# Wilkinson divider in a 28 GHz array feed: how match and isolation respond

## 1. Circuit and conventions

An equal Wilkinson divider splits one signal between two antenna elements. Two identical lines, the arms, run from the input (port 1) to the outputs (ports 2 and 3). Each arm has characteristic impedance $Z_a$, length $\ell$ and electrical length $\theta$. A resistor $R_b$ bridges the two outputs.

Premises:

- The circuit is linear, reciprocal and mirror symmetric. Time dependence is $e^{j\omega t}$.
- The arms are uncoupled, single-mode, quasi-TEM lines, lossless until change (e).
- The junctions and the resistor are lumped.
- Every port has the real reference impedance $Z_0$. Lower-case impedances and admittances are normalised to it, with $z=Z_a/Z_0$ and $r=R_b/(2Z_0)$.

With rms voltage $V_k$ and current $I_k$ into port $k$, the incident and outgoing waves are

$$a_k=\frac{V_k+Z_0I_k}{2\sqrt{Z_0}},\qquad b_k=\frac{V_k-Z_0I_k}{2\sqrt{Z_0}},\qquad b_i=\sum_k S_{ik}a_k .$$

Reciprocity and symmetry leave four independent entries: $S_{11}$, $S_{21}=S_{31}$, $S_{22}=S_{33}$ and $S_{23}$. Port $k$ is *matched* if $S_{kk}=0$. The outputs are *isolated* if $S_{23}=0$. The level of an entry in dB is $20\log_{10}|S_{ik}|$. The *extra loss* in dB, beyond the equal split, is $A=-10\log_{10}(2|S_{21}|^2)$.

A line that ends in a load $z_L$ at voltage $V_L$ has at its input

$$V_{\rm in}=V_L\left(\cos\theta+j\frac{z}{z_L}\sin\theta\right),\qquad z_{\rm in}=z\,\frac{z_L\cos\theta+jz\sin\theta}{z\cos\theta+jz_L\sin\theta}. \tag{1}$$

A port that presents $z_{\rm in}$ reflects $(z_{\rm in}-1)/(z_{\rm in}+1)$. Three rules for reasoning follow; $\approx$ means leading order in the small quantity.

- **Inversion.** A quarter-wave line gives $z_{\rm in}=z^2/z_L$. It turns a short into an open circuit.
- **Short piece.** A line of small electrical length $\eta$ gives $z_{\rm in}\approx z_L+j\eta\,(z-z_L^2/z)$.
- **Small mismatch.** An impedance $1+x$ reflects about $x/2$. An admittance $1+x$ reflects about $-x/2$.

## 2. Even–odd analysis

**Even drive, $a_2=a_3$.** The outputs are at equal voltage, so the resistor carries no current. Split the termination of port 1 into two parallel terminations $2Z_0$, one for each arm. Each output then looks into an arm loaded by $z_L=2$. By (1) it reflects

$$\Gamma_e=\frac{\cos\theta+j(z-2/z)\sin\theta}{D},\qquad D=3\cos\theta+j\left(z+\frac2z\right)\sin\theta. \tag{2}$$

**Drive at port 1.** This excitation is even too. Each arm ends in $z_L=1$, and the two arms in parallel present $z_{\rm in}/2$. The input voltage is proportional to $1+S_{11}$ and the output voltage to $S_{21}$, so (1) gives $1+S_{11}=S_{21}(\cos\theta+jz\sin\theta)$. Hence

$$S_{11}=\frac{-\cos\theta+j(z-2/z)\sin\theta}{D},\qquad S_{21}=\frac{2}{D}. \tag{3}$$

**Odd drive, $a_2=-a_3$.** The symmetry plane is at zero voltage. This shorts each arm at port 1 and grounds the midpoint of the resistor. Each output sees $R_b/2$ in parallel with a shorted stub:

$$y_o=\frac1r-\frac{j\cot\theta}{z},\qquad \Gamma_o=\frac{1-y_o}{1+y_o}. \tag{4}$$

**Superposition.** A unit wave into port 2 alone is half the sum of a unit even drive and a unit odd drive. Therefore

$$S_{22}=\frac{\Gamma_e+\Gamma_o}{2},\qquad S_{23}=\frac{\Gamma_e-\Gamma_o}{2}. \tag{5}$$

## 3. Design point

By (5), output match together with isolation requires $\Gamma_e=\Gamma_o=0$. For real $\theta$ and positive $z$, the numerator of (2) vanishes when both $\cos\theta=0$ and $z^2=2$. The stub term in (4) then drops out, and $\Gamma_o=0$ requires $r=1$. The same conditions null $S_{11}$ in (3). With the shortest arms, at the design frequency $f_0$,

$$\theta=\frac\pi2,\quad Z_a=\sqrt2\,Z_0,\quad R_b=2Z_0,\qquad S=\frac{-j}{\sqrt2}\begin{pmatrix}0&1&1\\1&0&0\\1&0&0\end{pmatrix}. \tag{6}$$

All three ports are matched, the outputs are isolated, and $A=0$.

**Model of the arms.** Take coplanar lines: perfect conductors of zero thickness in the plane between air and an insulating silicon half-space. Both media are non-magnetic, and the cross-section is small against the wavelength.

With air on both sides, the potential is mirror symmetric about that plane, so the electric field has no normal component in the slots. The same potential therefore meets the boundary conditions with silicon below. Each half-space contributes to the capacitance per length $C'$ in proportion to its permittivity. The inductance per length $L'$ keeps its value in air. With $c$ the speed of light,

$$\varepsilon_{\rm eff}=\frac{1+\varepsilon_r}{2},\qquad \theta=\frac{\omega\ell\sqrt{\varepsilon_{\rm eff}}}{c},\qquad Z_a=\sqrt{\frac{L'}{C'}}\propto\frac{1}{\sqrt{\varepsilon_{\rm eff}}}. \tag{7}$$

For silicon take $\varepsilon_r$ = 11.7 (compiled static value at 300 K, Ioffe Institute), treated as independent of frequency. Then $\varepsilon_{\rm eff}$ = 6.35. For $f_0$ = 28 GHz and $Z_0$ = 50 Ω, the design is $\ell$ = 1.06 mm, $Z_a$ = 70.7 Ω and $R_b$ = 100 Ω.

## 4. Question

Start from (6) and make one change at a time. Which waves change, with what sign, and by how much? Predict first from the three rules, then calculate.

- **(a)** The bridging resistance rises by 20 %.
- **(b)** The arm impedance rises by 10 % at fixed electrical length.
- **(c)** The frequency rises by 10 %.
- **(d)** An assumed capacitance of 10 fF is added from each output to ground. Alternatively, one such capacitance is added across the resistor.
- **(e)** The silicon conducts, with an assumed resistivity of 100 Ω cm.
- **(f)** The antenna at port 2 has reflection coefficient $\Gamma_L$ = 0.3. What happens to the wave sent to the other antenna? Repeat with the resistor of (a), and with no resistor.

The results of (d) and (e) rest on the assumed parameters and belong to the model.

## 5. Answers

### (a) Larger resistor

**Reasoning.** Put $r=1+u$. Even drive puts no voltage across the resistor, so $S_{11}$, $S_{21}$ and $\Gamma_e$ stay fixed. Under odd drive the stub is open and the output sees the impedance $1+u$. Thus $\Gamma_o\approx u/2$, and (5) shares this between reflection and leakage with opposite signs:

$$S_{22}\approx+\frac u4,\qquad S_{23}\approx-\frac u4 .$$

For $u$ = 0.2 the prediction is $S_{23}\approx$ -0.0500.

**Calculation.** Equation (4) gives $\Gamma_o=(r-1)/(r+1)$, so

$$S_{22}=-S_{23}=\frac{r-1}{2(r+1)}=\frac{u}{2(2+u)}. \tag{8}$$

The result is $S_{23}$ = -0.0455. The sign is as predicted, and the magnitude is smaller by the factor $1+u/2$.

Inverting (8), a limit $|S_{23}|\le s$ with $s<1/2$ is met for

$$\frac{1-2s}{1+2s}\le r\le\frac{1+2s}{1-2s}.$$

Leakage at or below −30 dB thus allows $R_b$ from 88.1 Ω to 113.5 Ω.

### (b) Larger arm impedance

**Reasoning.** Put $z=\sqrt2\,(1+\delta)$. A shorted quarter-wave stub is open whatever its impedance, so $\Gamma_o$ stays zero. Under even drive, inversion gives $z^2/2\approx1+2\delta$ at each output. The input sees two impedances $z^2$ in parallel, which is the same value. Both are too high, so the reflections are positive:

$$S_{11}\approx\delta,\qquad S_{22}\approx S_{23}\approx\frac\delta2 . \tag{9}$$

For $\delta$ = 0.1 the prediction is $S_{23}\approx$ 0.0500, opposite in sign to (a). Drive at port 1 dissipates nothing in the divider, so $2|S_{21}|^2=1-|S_{11}|^2$. The extra loss is therefore of second order in $\delta$.

**Calculation.** At $\theta=\pi/2$, equations (2), (3) and (5) give

$$S_{11}=\Gamma_e=\frac{(1+\delta)^2-1}{(1+\delta)^2+1},\qquad S_{22}=S_{23}=\frac{\Gamma_e}{2}.$$

Hence $S_{11}$ = 0.0950, $S_{23}$ = 0.0475 and $A$ = 0.039 dB.

The leakages of (a) and (b) can cancel. Choosing $r=(1+\delta)^2$, here $R_b$ = 121 Ω, makes $\Gamma_o=\Gamma_e$. This restores isolation, doubles $S_{22}$ and leaves $S_{11}$ unchanged.

### (c) Higher frequency

**Reasoning.** By (7), $z$ stays fixed and $\theta=\pi/2+\eta$, with $\eta=(\pi/2)(f/f_0-1)$. Treat each arm as a quarter-wave line plus a short piece $\eta$.

- Odd drive: the stub is longer than a quarter wave and turns capacitive, $y_o\approx1+j\eta/\sqrt2$. So $\Gamma_o\approx-j\eta/(2\sqrt2)$.
- Even drive: the quarter wave presents 1, and the short piece turns this into the inductive impedance $1+j\eta/\sqrt2$. So $\Gamma_e\approx+j\eta/(2\sqrt2)$.
- Input: each quarter wave presents 2, and the short piece turns this into $2-j\sqrt2\,\eta$. The parallel pair gives $1-j\eta/\sqrt2$.

The two modal reflections cancel in $S_{22}$ and add in $S_{23}$:

$$S_{11}\approx-\frac{j\eta}{2\sqrt2},\qquad S_{23}\approx+\frac{j\eta}{2\sqrt2},\qquad S_{22}=O(\eta^2). \tag{10}$$

Input match and isolation degrade at the same rate, while the output match survives to first order. A longer arm also delays the output. Since $D\approx j2\sqrt2-3\eta$, the added phase lag of $S_{21}$ is about $3\eta/(2\sqrt2)$.

**Calculation.** With $t=\tan\eta$, equations (2) to (4) become

$$\Gamma_e=-S_{11}=\frac{t}{3t-j2\sqrt2},\qquad \Gamma_o=\frac{t}{j2\sqrt2-t}.$$

Then (5) gives

$$S_{22}=\frac{t^2}{8-3t^2+j8\sqrt2\,t},\qquad S_{23}=\frac{t\,(j2\sqrt2-2t)}{8-3t^2+j8\sqrt2\,t}.$$

The leading term of $S_{22}$ is $\eta^2/8$. The added lag is $\arctan[3t/(2\sqrt2)]$. At 30.8 GHz, $\eta$ = 0.157 rad:

| Quantity | First order | Calculated |
|---|---|---|
| $\operatorname{Im}S_{11}$ | -0.0555 | -0.0545 |
| $\operatorname{Im}S_{23}$ | 0.0555 | 0.0551 |
| $\operatorname{Re}S_{22}$ | 0 | 0.0030 |
| Added lag, degrees | 9.55 | 9.54 |

A frequency drop of the same size reverses $t$. This conjugates $S_{11}$, $S_{22}$ and $S_{23}$ and keeps their magnitudes.

From $|S_{11}|^2=t^2/(8+9t^2)$, a limit $|S_{11}|\le g$ with $g<1/3$ holds around $f_0$ for

$$\left|\frac{f}{f_0}-1\right|\le\frac2\pi\arctan\left(g\sqrt{\frac{8}{1-9g^2}}\right).$$

Input reflection at or below −20 dB thus spans 22.9 GHz to 33.1 GHz.

A common V around $f_0$ marks the linear rise of $|S_{11}|$ and $|S_{23}|$, while $|S_{22}|$ leaves its null only quadratically. The plot shows these calculated magnitudes against frequency, with $z=\sqrt2$ and $r=1$ held fixed, beside the first-order magnitude $|\eta|/(2\sqrt2)$ from (10). At the marked band edges, where $|S_{11}|$ reaches 0.10, $|S_{22}|$ is still only 0.010.

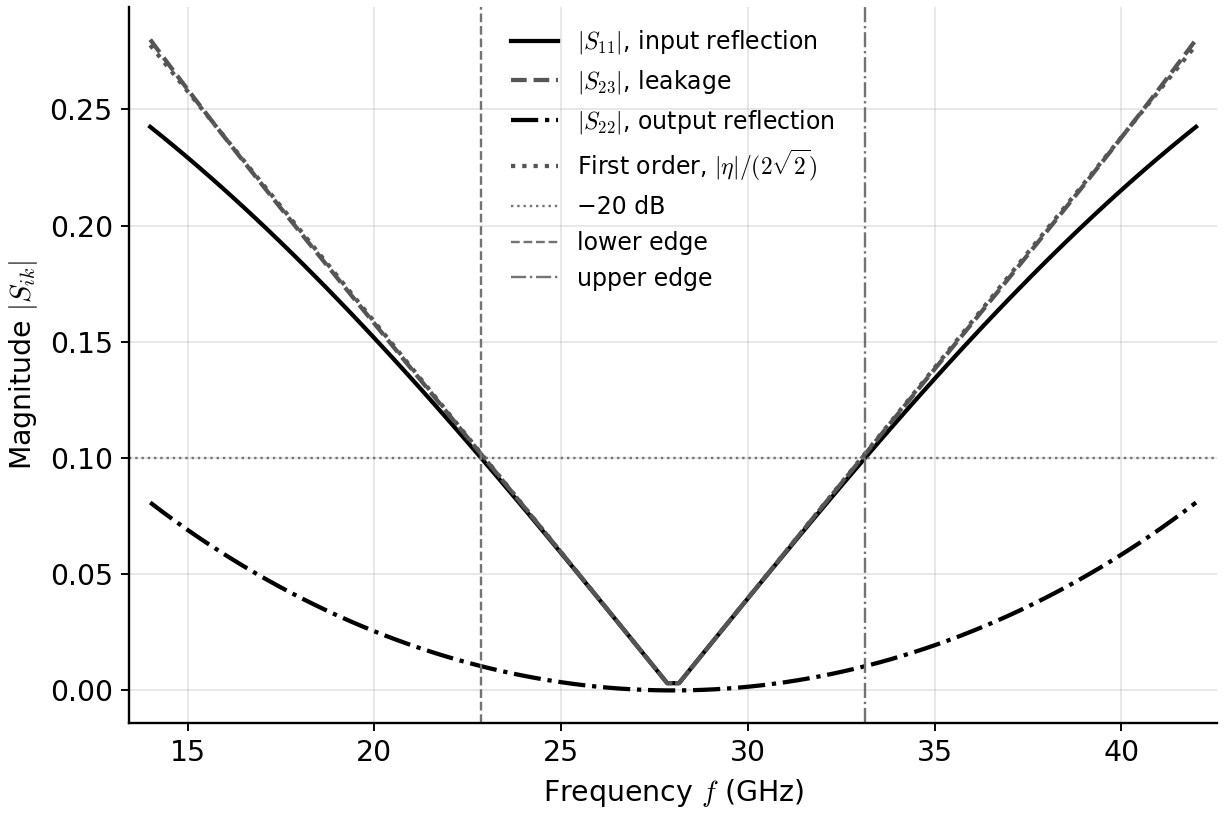

### (d) Added capacitance

**Reasoning.** For a capacitance $C$ define $B=2\pi f_0CZ_0$, here 0.0880.

*To ground.* Both drives see the same admittance $1+jB$ at each output. The two modal reflections stay equal, so isolation survives, and $S_{22}\approx-jB/2$. Inversion turns the capacitive load into an inductive input impedance, so $S_{11}\approx+jB/2$.

*Across the resistor.* Even drive leaves the capacitor uncharged, so $S_{11}$ and $S_{21}$ stay fixed. For odd drive, split it into two capacitors $2C$ in series, with their midpoint grounded. Then $y_o=1+2jB$ and $\Gamma_o\approx-jB$. By (5), $S_{22}\approx-jB/2$ and $S_{23}\approx+jB/2$.

Each nonzero imaginary part is predicted to have magnitude $B/2$ = 0.0440.

**Calculation.** With capacitors to ground, the input impedance is $1+jB$. Equations (1) and (5) give

$$S_{11}=-S_{22}=\frac{jB}{2+jB},\qquad S_{23}=0,\qquad S_{21}=\frac{-j\sqrt2}{2+jB}.$$

Hence $\operatorname{Im}S_{11}$ = 0.0439 and $A$ = 0.008 dB. With the capacitor across the resistor,

$$S_{11}=0,\qquad S_{23}=-S_{22}=\frac{jB}{2(1+jB)},$$

and $\operatorname{Im}S_{23}$ = 0.0436. The two placements give the same output reflection to first order. The first spoils the input match, and the second spoils the isolation.

### (e) Conducting silicon

**Premises.** The resistivity $\rho$ is uniform and independent of frequency. Currents in the silicon flow in the cross-section, so $L'$ is unchanged. The resistor and the port references are unchanged.

Replace $\varepsilon_r$ by $\varepsilon_r-j/(\rho\omega\varepsilon_0)$, with $\varepsilon_0$ the vacuum permittivity. In (7), $\varepsilon_{\rm eff}$ acquires a factor $1-jp$. At $f_0$,

$$p=\frac{1}{2\pi f_0\,\rho\,\varepsilon_0(1+\varepsilon_r)},\qquad \theta=\frac\pi2\sqrt{1-jp},\qquad z=\frac{\sqrt2}{\sqrt{1-jp}}. \tag{11}$$

The root has positive real part. The loss tangent of the line is $p$ = 0.0505.

**Reasoning: loss.** Each arm has the total shunt conductance $p\,\omega C'\ell=p\,\theta/Z_a\approx\pi p/(2\sqrt2\,Z_0)$. To first order it dissipates under the voltage of the lossless circuit.

By (1), at electrical distance $\phi$ from the output that voltage obeys $|V|^2=|V_2|^2(\cos^2\phi+2\sin^2\phi)$. Its mean along the arm is $\tfrac32|V_2|^2$. The output receives $|V_2|^2/Z_0$. The ratio of dissipated to delivered power is therefore $3\pi p/(4\sqrt2)$. Reflected power is of second order in $p$, so

$$A\approx\frac{10}{\ln10}\,\frac{3\pi p}{4\sqrt2}.$$

To this order, halving the resistivity doubles the extra loss in dB.

**Reasoning: match and isolation.** Expanding (11) shows that conduction acts as changes (b) and (c) together, with imaginary arguments $\delta\approx jp/2$ and $\eta\approx-j\pi p/4$. Equations (2) to (5) hold for complex $z$ and $\theta$ and are analytic at the design point. The first-order responses (9) and (10) therefore add:

$$S_{11}\approx-\frac{\pi p}{8\sqrt2}+\frac{jp}{2},\qquad S_{22}\approx\frac{jp}{4},\qquad S_{23}\approx\frac{\pi p}{8\sqrt2}+\frac{jp}{4}.$$

All three nulls are lost at first order.

**Calculation.** Insert (11) into (2) to (5):

| Quantity | First order | Calculated |
|---|---|---|
| $A$, dB | 0.366 | 0.362 |
| $\operatorname{Re}S_{11}$ | -0.0140 | -0.0141 |
| $\operatorname{Im}S_{11}$ | 0.0253 | 0.0241 |
| $\operatorname{Im}S_{22}$ | 0.0126 | 0.0123 |
| $\operatorname{Re}S_{23}$ | 0.0140 | 0.0134 |
| $\operatorname{Im}S_{23}$ | 0.0126 | 0.0121 |

Every predicted sign is confirmed, and each estimate in the table lies within a tenth of the calculated value.

### (f) One mismatched antenna

**Premises.** The source and the antenna at port 3 are matched. Thus $a_1$ is fixed, $a_3=0$ and $a_2=\Gamma_Lb_2$, with $|\Gamma_L|<1$.

**Reasoning.** At the design point the antenna returns the fraction $|\Gamma_L|^2/2$ of the input power. The returning wave is half even and half odd in power. The even half leaves through port 1, and the odd half is absorbed in the resistor. Each takes $|\Gamma_L|^2/4$ of the input power, here 2.25 %. Nothing reaches port 3.

With another resistor, part of the odd half is reflected and reaches port 3. Write $b_3=S_{21}a_1(1+\kappa)$. A single bounce gives $\kappa\approx S_{23}\Gamma_L$. For the resistor of (a) this is about $-u\Gamma_L/4$. With no resistor, $r\to\infty$ in (8) gives $S_{23}=-1/2$, so $\kappa\approx-\Gamma_L/2$. For positive $\Gamma_L$ the wave to the other antenna weakens in both cases.

**Calculation.** Solve $b_2=S_{21}a_1+S_{22}\Gamma_Lb_2$ and insert the result into $b_3=S_{21}a_1+S_{23}\Gamma_Lb_2$:

$$\kappa=\frac{S_{23}\Gamma_L}{1-S_{22}\Gamma_L}.$$

Now let the phase of $\Gamma_L$ vary at fixed magnitude, and put $m=|S_{22}\Gamma_L|<1/2$. Since $S_{23}=-S_{22}$ by (8), we have $1+\kappa=2-1/(1-S_{22}\Gamma_L)$. This traces a circle with centre $(1-2m^2)/(1-m^2)$ and radius $m/(1-m^2)$. The tangent from the origin gives the largest phase error at the other antenna:

$$\psi_{\max}=\arcsin\frac{m}{1-2m^2}.$$

| Resistor | Predicted $\kappa$ | Calculated $\kappa$ | $\psi_{\max}$, degrees |
|---|---|---|---|
| Design value | 0 | 0 | 0 |
| As in (a) | -0.0150 | -0.0138 | 0.78 |
| None | -0.150 | -0.176 | 9.04 |

## 6. The changes compared

The table gives calculated levels and extra loss, all in dB. "Null" marks an entry of $S$ that vanishes.

| Change | $S_{11}$ | $S_{22}$ | $S_{23}$ | $A$ |
|---|---|---|---|---|
| (a) Resistor | null | -26.8 | -26.8 | 0 |
| (b) Arm impedance | -20.4 | -26.5 | -26.5 | 0.039 |
| (c) Frequency | -25.2 | -50.2 | -25.1 | 0.013 |
| (d) To ground | -27.1 | -27.1 | null | 0.008 |
| (d) Across resistor | null | -27.2 | -27.2 | 0 |
| (e) Conduction | -31.1 | -38.2 | -34.9 | 0.362 |

At these sizes, the frequency shift causes the most leakage and conduction causes the most extra loss.

By (5), $\Gamma_e=S_{22}+S_{23}$ and $\Gamma_o=S_{22}-S_{23}$, so the response at the outputs identifies the half circuit that was disturbed. A change confined to the odd half gives $S_{23}=-S_{22}$ and leaves input match and transmission intact. A change confined to the even half gives $S_{23}=+S_{22}$. A change that moves both modal reflections equally preserves isolation.